\section*{Cobalt beside TiO$_2$: closing of a selective oxidation window by CoTiO$_3$}

\subsection*{Question}

Solid Co lies beside an excess of TiO$_2$ at $T=1000$ K. The model contains the pure solids Co, Ti, CoO, TiO$_2$ and CoTiO$_3$, each of unit activity, and an ideal gas containing O$_2$. Other compounds and solid solutions are excluded by premise. The oxygen potential per mole O$_2$ is
\begin{equation}
g=RT\ln\frac{p_{\mathrm{O_2}}}{p^\circ},\qquad p^\circ=1\ \mathrm{bar}.
\end{equation}
Let $g_A$ and $g_B$ be its values at the Co/CoO and Ti/TiO$_2$ equilibria, and let $D$ be the standard Gibbs energy of $\mathrm{CoO+TiO_2\to CoTiO_3}$ per mole CoO.

An oxide-ion cell without electronic conduction compares each sample with a reference gas of $p_r/p^\circ=0.21$. Its open-circuit voltage is the potential of the reference electrode minus that of the sample electrode, plus a constant offset. The following data are made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{lll}
Quantity & Value & Standard deviation\\ \hline
$Z$: reference gas on both sides & 0.003 V & 0.001 V\\
$E_1$: Co + CoO & 0.809 V & 0.002 V\\
$E_2$: Co + TiO$_2$ + CoTiO$_3$ & 0.911 V & 0.002 V\\
$X$: calculated Gibbs energy, see below & 440 kJ/mol & 12 kJ/mol
\end{tabular}
\end{center}

Here $X$ is the standard Gibbs energy of $\mathrm{2Co+TiO_2\to 2CoO+Ti}$ per mole TiO$_2$. The four errors are independent with zero mean, and their standard deviations include rounding. $T$ and $p_r$ are taken as free of error.

(a) Derive the window of $g$ in which Co and TiO$_2$ coexist, and the condition for its closing. (b) Infer $g_A$, $D$ and $g_B$. (c) Derive their errors. (d) Decide whether the window is open.

\subsection*{Solution}

\textbf{(a) Window and closing condition.} Write $A$ for the metal to be kept, $B$ for the metal to be oxidised, and $A\mathrm{O}_m$, $B\mathrm{O}_n$, $AB\mathrm{O}_{m+n}$ for the oxides. At oxygen potential $g$ the Gibbs energies of reaction are
\begin{align}
A+\tfrac m2\mathrm{O_2}\to A\mathrm{O}_m:&\quad \tfrac m2(g_A-g),\\
A+B\mathrm{O}_n+\tfrac m2\mathrm{O_2}\to AB\mathrm{O}_{m+n}:&\quad \tfrac m2(g_A-g)+D,\\
B\mathrm{O}_n\to B+\tfrac n2\mathrm{O_2}:&\quad \tfrac n2(g-g_B).
\end{align}
Every conversion of $A+B\mathrm{O}_n$ into the other solids of the model is a sum of these three reactions with non-negative weights. The pair is therefore stable when all three energies are positive. For $D<0$ the second condition is stricter than the first, so that
\begin{equation}
g_B<g<g_A+\frac{2D}{m},\qquad W=g_A-g_B+\frac{2D}{m}.
\end{equation}
The window has positive width only if $W>0$. It vanishes when
\begin{equation}
-D\ge \frac m2\,(g_A-g_B).
\end{equation}
Eliminating O$_2$ between the second and third reactions confirms this:
\begin{equation}
A+\Bigl(1+\frac mn\Bigr)B\mathrm{O}_n\to AB\mathrm{O}_{m+n}+\frac mn B,\qquad \Delta G=\frac m2 W.
\end{equation}
For $W<0$ this reaction runs forward at any oxygen potential. For $W=0$ its four solids coexist at the single potential $g=g_B$. In the present case $m=1$ and $n=2$.

\textbf{(b) Inference of the parameters.} Transfer of one mole O$_2$ from the reference to the sample passes four moles of electrons. With $Z$ as the offset,
\begin{equation}
E=Z+\frac{RT\ln(p_r/p^\circ)-g}{4F}.
\end{equation}
Solving for $g$ with the reading $E_1$ gives
\begin{equation}
g_A=RT\ln\frac{p_r}{p^\circ}-4F(E_1-Z).
\end{equation}
The reading $E_2$ belongs to the upper limit $g_A+2D$. Subtracting the two potentials removes the reference pressure and the offset:
\begin{equation}
D=-2F(E_2-E_1).
\end{equation}
The calculated reaction forms two moles CoO, which contributes $g_A$, and decomposes one mole TiO$_2$, which contributes $-g_B$. Hence $X=g_A-g_B$ and
\begin{equation}
g_B=g_A-X.
\end{equation}
The data give
\begin{align}
g_A&=-324.0\ \mathrm{kJ/mol},\\
D&=-19.7\ \mathrm{kJ/mol},\\
g_B&=-764.0\ \mathrm{kJ/mol}.
\end{align}

\textbf{(c) Propagation of errors.} The parameters are linear in the data, so the deviations obey, without truncation,
\begin{align}
\delta g_A&=4F(\delta Z-\delta E_1),\\
\delta D&=2F(\delta E_1-\delta E_2),\\
\delta g_B&=\delta g_A-\delta X.
\end{align}
Let $s_Z$, $s_E$ and $s_X$ be the standard deviations of $Z$, of each of $E_1$ and $E_2$, and of $X$. Averaging the squares, with vanishing cross terms between different data, yields
\begin{align}
\sigma^2(g_A)&=16F^2(s_Z^2+s_E^2),\\
\sigma^2(D)&=8F^2s_E^2,\\
\sigma^2(g_B)&=16F^2(s_Z^2+s_E^2)+s_X^2.
\end{align}
The standard deviations are 0.86, 0.55 and 12.0 kJ/mol, in this order. The magnitude of $D$ exceeds ten times its standard deviation, so the data fix its sign.

The inferred parameters are correlated, because $E_1$ enters all three and $Z$ enters two:
\begin{align}
\mathrm{cov}(g_A,D)&=\mathrm{cov}(g_B,D)=-8F^2s_E^2,\\
\mathrm{cov}(g_A,g_B)&=16F^2(s_Z^2+s_E^2).
\end{align}
The correlation coefficient of $g_A$ and $D$ is
\begin{equation}
\rho=-\frac{s_E}{\sqrt{2(s_Z^2+s_E^2)}}=-0.63.
\end{equation}

\textbf{(d) Decision.} Inserting the inferred parameters into $W$ gives
\begin{equation}
W=X-4F(E_2-E_1),\qquad \sigma^2(W)=s_X^2+32F^2s_E^2.
\end{equation}
The offset cancels, so an error in $Z$ shifts both limits equally and leaves the width unchanged. Adding the variances of $g_A$, $2D$ and $g_B$ as if they were independent would give $s_X^2+32F^2s_Z^2+64F^2s_E^2$, which is too large.

\begin{center}
\begin{tabular}{lll}
Oxygen potential & kJ/mol O$_2$ & $\log_{10}(p_{\mathrm{O_2}}/p^\circ)$\\ \hline
Upper limit without CoTiO$_3$, $g_A$ & $-324.0$ & $-16.9$\\
Upper limit with CoTiO$_3$, $g_A+2D$ & $-363.4$ & $-19.0$\\
Lower limit, $g_B$ & $-764.0$ & $-39.9$
\end{tabular}
\end{center}

The width is $W=400.6$ kJ/mol with a standard deviation of 12.0 kJ/mol. It exceeds twenty standard deviations, so the model window is open. The calculated energy $X$ supplies 99.2 percent of the variance of $W$.

The titanate lowers the highest oxygen pressure at which Co survives beside TiO$_2$ by the factor $\exp(-2D/RT)=114$. Closing the window at the same $X$ would require $-D=X/2=220.0$ kJ/mol, whereas the inferred value is $-D=19.7$ kJ/mol. In terms of the cell, closing corresponds to
\begin{equation}
E_2^{\,*}=E_1+\frac{X}{4F}=1.949\ \mathrm{V}.
\end{equation}
The reading $E_2=0.911$ V lies below this value, in agreement with $W>0$.

The upper limit $g_A+2D$ is compared with the lower limit $g_B$ as $-D$ varies, with $T=1000$ K, $g_A=-324.0$ kJ/mol and $g_B=-764.0$ kJ/mol held fixed. The window is the region between the two lines to the left of their crossing at $-D=220.0$ kJ/mol. At the inferred $-D$ it has lost only 39.4 kJ/mol of its initial width of 440.0 kJ/mol.

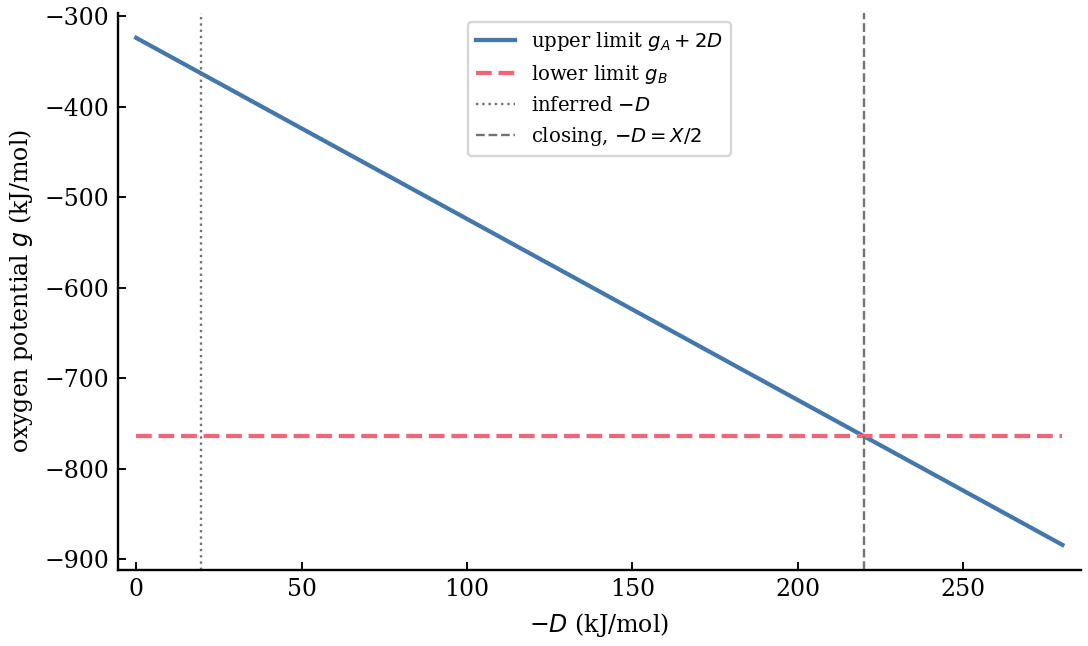

